# Optimum gap length of a phase-change RF switch

A phase-change switch passes or blocks a signal according to the state of a thin film that bridges the gap between two electrodes. In the model below, a shorter gap lowers the on-resistance $R_\text{on}$ and raises the off-capacitance $C_\text{off}$. We show that their product sets the isolation available at a given insertion loss, find the gap length that minimises it, and work out how that length moves when the contacts are improved.

## 1. Premises and conventions

The active film is a rectangular bar. Its length $L$ is the gap between the electrodes, measured along the current. Its width is $W$ and its thickness is $t$. The results hold under five premises.

1. **Two uniform states.** The whole bar is either an ohmic conductor of resistivity $\rho$ (on) or a lossless dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ (off).
2. **Uniform field.** In both states the electric field inside the bar is uniform and directed along its length.
3. **Contacts.** Each of the two contacts adds a series resistance $r_c/W$. The parameter $r_c$ is a resistance multiplied by a width, with the unit Ω·µm. The electrodes add no further resistance.
4. **Fringe capacitance.** All electric flux that links the electrodes outside the bar is represented by a parallel capacitance $c_fW$. The parameter $c_f$ is a capacitance per width, with the unit fF/µm.
5. **Lumped, linear operation.** The switch is represented by a pure resistance when on and by a pure capacitance when off.

The four parameters $\rho$, $\varepsilon$, $r_c$ and $c_f$ are positive and are taken to be independent of $L$, $W$, $t$ and frequency. Signals vary as $e^{j\omega t'}$, where $t'$ is time and $\omega=2\pi f$.

## 2. On-resistance and off-capacitance

Let a voltage $V$ lie across the bar. By premise 2 the field in it is $V/L$.

In the on state the current density is $V/(\rho L)$. Multiplying by the cross-section $Wt$ gives the current, so the film resistance is $R_\text{film}=\rho L/(Wt)$. The same current passes through both contacts, and the three resistances add:

$$
R_\text{on}=\frac{1}{W}\left(\frac{\rho L}{t}+2r_c\right). \tag{1}
$$

In the off state the displacement field in the bar is $\varepsilon V/L$. By Gauss's law it ends on a charge $\varepsilon VWt/L$ at each electrode, so the gap capacitance is $C_\text{gap}=\varepsilon Wt/L$. The fringe capacitance sees the same voltage, and the two capacitances add:

$$
C_\text{off}=W\left(c_f+\frac{\varepsilon t}{L}\right). \tag{2}
$$

The width cancels in the product of (1) and (2). We define the figure of merit $\tau$, which is a time, and the corresponding cutoff frequency $f_c$:

$$
\tau=R_\text{on}C_\text{off}=\left(\frac{\rho L}{t}+2r_c\right)\left(c_f+\frac{\varepsilon t}{L}\right),
\qquad f_c=\frac{1}{2\pi\tau}. \tag{3}
$$

## 3. Why the product is the quantity to minimise

Place the switch, of impedance $Z$, in series between a source and a load that each have the real impedance $Z_0$. The load receives the fraction $Z_0/(2Z_0+Z)$ of the source voltage. With a direct connection it would receive one half. The ratio of the two is the transmission coefficient:

$$
S_{21}=\frac{2Z_0}{2Z_0+Z}.
$$

Insertion loss (IL) and isolation (ISO) are the values of $-20\log_{10}|S_{21}|$, in decibels, in the on and off states. Inserting $Z=R_\text{on}$ and $Z=1/(j\omega C_\text{off})$ in turn gives

$$
\text{IL}=20\log_{10}(1+a),\qquad a=\frac{R_\text{on}}{2Z_0},
$$

$$
\text{ISO}=10\log_{10}\left[1+\frac{1}{(2\omega Z_0C_\text{off})^2}\right].
$$

A specified insertion loss fixes $a$, and by (1) a suitable width meets that specification at any gap length. Since $2Z_0=R_\text{on}/a$, we have $2\omega Z_0C_\text{off}=\omega\tau/a=f/(af_c)$. Therefore

$$
\text{ISO}=10\log_{10}\left[1+\left(\frac{af_c}{f}\right)^2\right]. \tag{4}
$$

At fixed insertion loss and frequency, the isolation rises as $\tau$ falls. The design thus separates into two steps: choose $L$ to minimise $\tau$, then choose $W$ to set the insertion loss.

## 4. The minimum

Multiplying out (3) gives four terms:

$$
\tau=\rho\varepsilon+2r_cc_f+\rho c_f\frac{L}{t}+2r_c\varepsilon\frac{t}{L}. \tag{5}
$$

The first two do not depend on $L$. We call them the material time and the parasitic time:

$$
\tau_m=\rho\varepsilon,\qquad \tau_p=2r_cc_f .
$$

The third term is the film resistance times the fringe capacitance, and it grows with $L$. The fourth is the resistance of the contacts times the gap capacitance, and it falls with $L$. Differentiation gives

$$
\frac{d\tau}{dL}=\frac{\rho c_f}{t}-\frac{2r_c\varepsilon t}{L^2}.
$$

This derivative vanishes at $L^2=2r_c\varepsilon t^2/(\rho c_f)$, whose positive root is

$$
\boxed{L_\text{opt}=t\sqrt{\frac{2r_c\,\varepsilon}{\rho\,c_f}}} \tag{6}
$$

The ratios $r_c/\rho$ and $\varepsilon/c_f$ are both dimensionless, so (6) is a length.

To show that this point is the global minimum, write $x=L/L_\text{opt}$. The derivative becomes $(\rho c_f/t)(1-1/x^2)$, which is negative for every $x<1$ and positive for every $x>1$.

To find the minimum value, substitute $L=xL_\text{opt}$ in (5). The third term becomes $x\sqrt{\tau_m\tau_p}$ and the fourth becomes $\sqrt{\tau_m\tau_p}/x$:

$$
\tau=\tau_m+\tau_p+\sqrt{\tau_m\tau_p}\left(x+\frac1x\right).
$$

Using $x+1/x=2+(x-1)^2/x$ and collecting the constant terms into a square gives

$$
\tau=\left(\sqrt{\tau_m}+\sqrt{\tau_p}\right)^2+\sqrt{\tau_m\tau_p}\,\frac{(x-1)^2}{x}. \tag{7}
$$

The last term vanishes at $x=1$, which leaves

$$
\boxed{\tau_\text{min}=\left(\sqrt{\rho\varepsilon}+\sqrt{2r_cc_f}\right)^2} \tag{8}
$$

The thickness is absent from (8) because (3) contains $L$ and $t$ through their ratio. With the four parameters held fixed, a thicker film has a proportionally longer optimum gap and the same $\tau_\text{min}$.

## 5. Consequences for design

### Balance at the optimum

Define the dimensionless parameter

$$
q=\sqrt{\frac{\tau_p}{\tau_m}},\qquad\text{so that}\qquad \tau_\text{min}=\tau_m(1+q)^2 .
$$

Inserting (6) in the separate terms of (1) and (2) gives

$$
\frac{2r_c/W}{R_\text{film}}=\frac{c_fW}{C_\text{gap}}=q. \tag{9}
$$

At the optimum, the contacts therefore take the same share of $R_\text{on}$ as the fringe field takes of $C_\text{off}$. That share is $q/(1+q)$.

### Tolerance to the gap length

Since $\sqrt{\tau_m\tau_p}=q\tau_m$, dividing (7) by (8) gives the relative penalty for missing the optimum:

$$
\frac{\tau}{\tau_\text{min}}-1=\frac{q}{(1+q)^2}\,\frac{(x-1)^2}{x}. \tag{10}
$$

The penalty is unchanged when $x$ is replaced by $1/x$. Its prefactor is at most $1/4$, because $(1+q)^2-4q=(1-q)^2\ge0$. At $x=2$ or $x=1/2$ the second factor equals $1/2$. A gap within a factor of two of the optimum thus raises $\tau$ by at most one eighth, for any values of the four parameters.

### Improving the contacts

Start from an optimised switch with parameter $q$ and replace $r_c$ by $r_c/k$, with $k>1$. Keep $\rho$, $\varepsilon$, $c_f$ and $t$ fixed. Define the gain $G$ as the old value of $\tau$ divided by the new one.

If the gap is left as it was, the capacitance per width is unchanged. By (9), the resistance at a given width falls from $R_\text{film}(1+q)$ to $R_\text{film}(1+q/k)$, so

$$
G_\text{fixed}=\frac{1+q}{1+q/k}. \tag{11}
$$

If the gap is optimised again, (6) shortens it by the factor $\sqrt{k}$, and $q$ becomes $q/\sqrt{k}$. Equation (8) then gives

$$
G_\text{opt}=\left(\frac{1+q}{1+q/\sqrt{k}}\right)^2=k\left(\frac{1+q}{\sqrt{k}+q}\right)^2. \tag{12}
$$

The second form shows that $G_\text{opt}<k$. The old gap lies at $x=\sqrt{k}$ relative to the new optimum, so its penalty (10) is positive and $G_\text{fixed}<G_\text{opt}$. As $r_c$ tends to zero, $\tau_\text{min}$ approaches $\rho\varepsilon$ from above. This is the lower bound that the film itself places on the figure of merit.

## 6. Illustration: a model GeTe switch with tenfold lower contact resistance

We represent a GeTe switch by a model with the following assumed parameters. The results belong to this model and are not measured properties of GeTe.

- On-state resistivity: $\rho$ = 2 Ω·µm
- Off-state relative permittivity: $\varepsilon_r$ = 20
- Film thickness: $t$ = 100 nm
- Fringe capacitance per width: $c_f$ = 0.2 fF/µm
- Initial contact parameter: $r_c$ = 50 Ω·µm

The contact parameter is then reduced by the factor $k$ = 10, to 5.0 Ω·µm.

The material time is $\tau_m$ = 0.354 fs in both cases. The parasitic time falls from 20 fs to 2 fs, so $q$ falls from 7.51 to 2.38. Equation (6) moves the optimum gap from 665 nm to 210 nm.

The table compares three designs. Design A has the initial contacts and its optimum gap. Design B has the improved contacts and the gap of A. Design C has the improved contacts and the new optimum gap. Each width is chosen from (1) to give $R_\text{on}$ = 2 Ω, which for $Z_0$ = 50 Ω means an insertion loss of 0.172 dB. The isolation follows from (4) at 30 GHz.

| Quantity | A | B | C |
|---|---|---|---|
| $L$ (nm) | 665 | 665 | 210 |
| $R_\text{on}W$ (Ω·µm) | 113 | 23.3 | 14.2 |
| $C_\text{off}/W$ (fF/µm) | 0.227 | 0.227 | 0.284 |
| $\tau$ (fs) | 25.7 | 5.28 | 4.04 |
| $f_c$ (THz) | 6.20 | 30.1 | 39.4 |
| $W$ (µm) | 56.7 | 11.7 | 7.10 |
| $C_\text{off}$ (fF) | 12.8 | 2.64 | 2.02 |
| Isolation (dB) | 12.6 | 26.1 | 28.4 |

In design A the contacts make up 88% of the on-resistance. Improving them at the old gap lowers $\tau$ by the factor $G_\text{fixed}$ = 4.86, in agreement with (11). That gap is now too long by the factor $\sqrt{k}$ = 3.16, and by (10) design B lies 31% above the new minimum.

Improving the contacts moves the optimum to a shorter gap, as the plot of $\tau$ from (3) against $L$ shows for $r_c$ = 50 and 5.0 Ω·µm, with $\rho$, $\varepsilon$, $c_f$ and $t$ held at the values above. Design A lies at the minimum of the curve for the initial contacts, B directly below it on the curve for the improved contacts, and C at the minimum of that curve, at 210 nm. The third curve is the path that the minimum follows as $r_c$ varies, $\tau_\text{min}=\tau_m(1+q)^2$ with $q=c_fL_\text{opt}/(\varepsilon t)$ from (9).

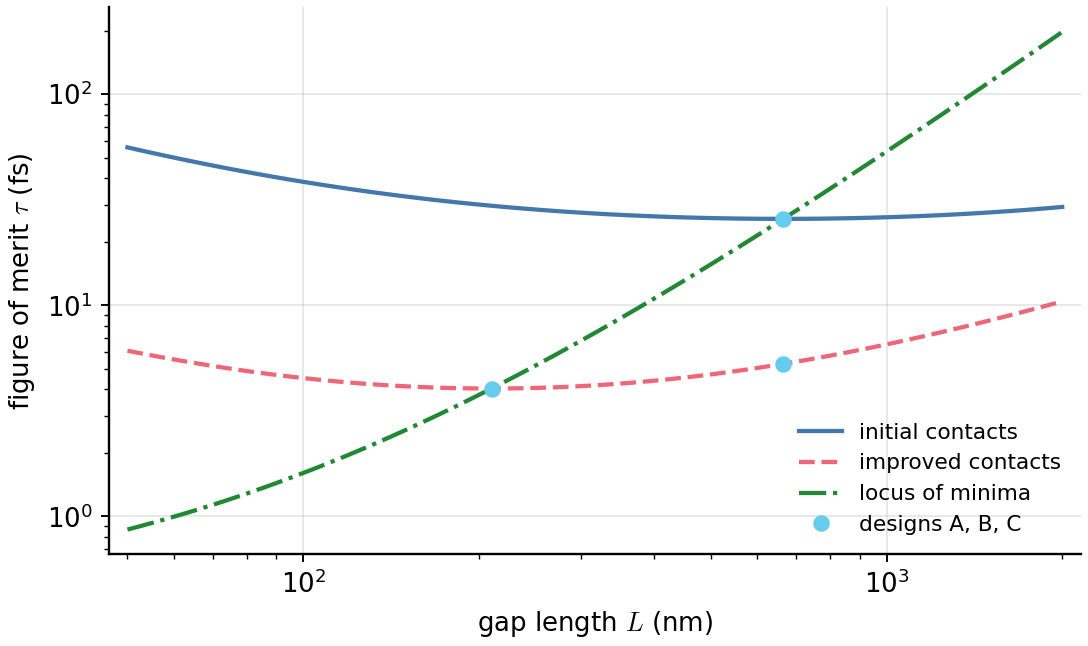

Shortening the gap to 210 nm raises the capacitance per width, but it lowers the resistance per width by a larger factor. The switch can then be made narrower at the same insertion loss, and the isolation improves by a further 2.3 dB. In total, the tenfold reduction in contact resistance lowers the figure of merit by the factor $G_\text{opt}$ = 6.36, from 25.7 fs to 4.04 fs, and adds 15.8 dB of isolation at 30 GHz.